Resonance integrals from the conjugation energy of styrene

Problem

The conjugation energy D = −δE is the drop in π energy when two fragments are joined by one bond. The following data are made for this exercise and rounded as the output of a π-electron calculation would be. Their standard errors are independent.

Orbital gap between π and π* in ethylene: Δ = 5.60 ± 0.02 eV
Two ethylenes joined to butadiene: D_bu = 762 ± 5 meV
Benzene and ethylene joined to styrene: D_st = 721 ± 5 meV

Find the resonance integrals of the ring, the double bond and the link, with their errors.

Use the Hückel model with orthonormal atomic orbitals, nearest-neighbour coupling and a common Coulomb integral, taken as the zero of energy. The resonance integrals are negative: −b in the ring, −d in the double bond and β_rs = −t for the link. Assume that union leaves b and d unchanged and that t is the same in both molecules. The inferred values belong to this model.

Union of two even alternants

Let A and B be even alternants with one π electron per atom and no orbital at zero energy, so that both have closed shells. By the pairing theorem, each occupied orbital m of A, at energy −a_m, has an empty partner at +a_m with the same squared coefficient c_mr² on atom r. The Green function G^A(z) = (z − H_A)⁻¹ therefore has, for real y, the diagonal element

G_rr^A(iy) = −i g_A(y),  g_A(y) = 2y Σ_m c_mr²/(y² + a_m²).  (1)

The same holds for atom s of B, with occupied orbitals n. The link r–s adds two matrix elements to the Hamiltonian H₀ of the separate fragments, and expansion of the determinant gives

det(z − H) = det(z − H₀) [1 − t² G_rr^A(z) G_ss^B(z)].

The union is again alternant, so its π energy is −Σ|ε|, summed over all orbital energies ε. Now |det(iy − H)|² = Π(y² + ε²), and

∫ ln[(y² + ε²)/(y² + ε₀²)] dy = 2π(|ε| − |ε₀|),

where this and all later integrals run over the whole real axis. Hence, to all orders in t,

δE = −(1/π) ∫ ln(1 + t² g_A g_B) dy.  (2)

There is no first-order term. With ∫ y² dy/[(y² + a_m²)(y² + a_n²)] = π/(a_m + a_n), the second-order term is

δE⁽²⁾ = (β_rs²/π) ∫ G_rr^A(iy) G_ss^B(iy) dy = −4t² Σ_m Σ_n c_mr² c_ns²/(a_m + a_n).  (3)

Since g_A g_B > 0 for y ≠ 0, and 0 < ln(1 + u) < u for u > 0, it follows that δE⁽²⁾ < δE < 0. Every such link stabilises, and second order overestimates the stabilisation. Because Σ_m c_mr² = 1/2, we have |g_A| ≤ 1/(2a_A), where a_A is the smallest a_m. The series for the logarithm thus converges if t² < 4a_A a_B.

Ethylene has a = d with c² = 1/2. Benzene has a = 2b with c² = 1/6, and a degenerate pair at a = b with total weight 1/3. Equation (3) gives

D_bu = t²/(2d),  D_st = (t²/3) [1/(2b + d) + 2/(b + d)].  (4)

The bonding levels of butadiene lie at −√(d² + t²/4) ± t/2, so to all orders

D_bu = 2√(4d² + t²) − 4d.  (5)

If all resonance integrals equal β, two ethylenes have δE⁽²⁾ = β/2 against δE = 0.472β, and styrene has 4β/9 against 0.424β from (2).

Inversion in second order

Equations (4) are unchanged when b, d and t² are multiplied by a common factor. The gap Δ = 2d fixes this scale, and then t = √(Δ D_bu). The link cancels from the ratio ρ = D_st/D_bu, which depends on x = b/d:

ρ = (2/3) [1/(2x + 1) + 2/(x + 1)].

This is the quadratic 6ρx² + (9ρ − 10)x + 3ρ − 6 = 0. For 0 < ρ < 2 its roots have opposite signs, and the positive one is

x = [10 − 9ρ + √(9ρ² − 36ρ + 100)]/(12ρ).

The data give ρ = 0.946 and x = 0.888, from which b = xΔ/2.

Propagation of errors

Define the sensitivity

κ = −∂ ln ρ/∂ ln x = [2x/(2x + 1)² + 2x/(x + 1)²]/[1/(2x + 1) + 2/(x + 1)].

It is a weighted mean of 2x/(2x + 1) and x/(x + 1), so 0 < κ < 1 and a relative error in ρ is amplified in x, here by 1/κ = 1.95. To first order in changes of the data,

δ ln d = δ ln Δ,
δ ln t = (δ ln Δ + δ ln D_bu)/2,
δ ln b = δ ln Δ + (δ ln D_bu − δ ln D_st)/κ.

With e denoting a relative standard error, independence of the data gives e_d = e_Δ and

e_t² = (e_Δ² + e_bu²)/4,  e_b² = e_Δ² + (e_bu² + e_st²)/κ².

The results are

d = 2.80 ± 0.01 eV,
t = 2.066 ± 0.008 eV,
b = 2.49 ± 0.05 eV.

The errors of b and t share Δ and D_bu, which gives them the correlation coefficient (e_Δ² + e_bu²/κ)/(2e_b e_t) = 0.68. The convergence condition holds for both molecules, since t²/(4d²) = 0.14 and t²/(4bd) = 0.15.

Error of truncation

To separate truncation from noise, invert the same data to all orders. Equation (5) gives

t = √[D_bu(Δ + D_bu/4)] = 2.101 eV.

For styrene, insert this t into (2), with

g_A = (y/3) [1/(y² + 4b²) + 2/(y² + b²)],  g_B = y/(y² + d²).

The product g_A g_B falls as b rises, so the solution is unique; numerically it is b = 2.50 eV.

At these parameters (4) overestimates D_bu by 3.4% and D_st by 3.1%. The two excesses largely cancel in ρ, whereas the first passes into t uncompensated. The all-order inversion accordingly moves b by 0.35 of its standard error and t by 4.5 standard errors. For these data the second-order formula recovers the ring integral within the noise, while its error in the link integral is dominated by truncation.

The relative excess of the second-order D of (4) over the all-order value is plotted against t, with d = 2.80 eV and b = 2.50 eV held fixed. It grows roughly as t², and at the all-order t = 2.101 eV it is several times the relative standard error of D_bu, 0.66%. The curves for butadiene and styrene stay close together, and only the small gap between them enters ρ and hence b.

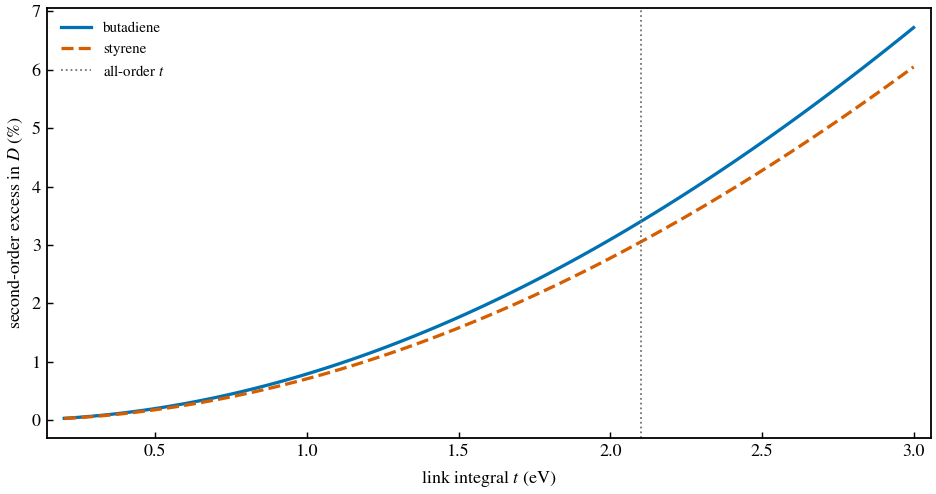

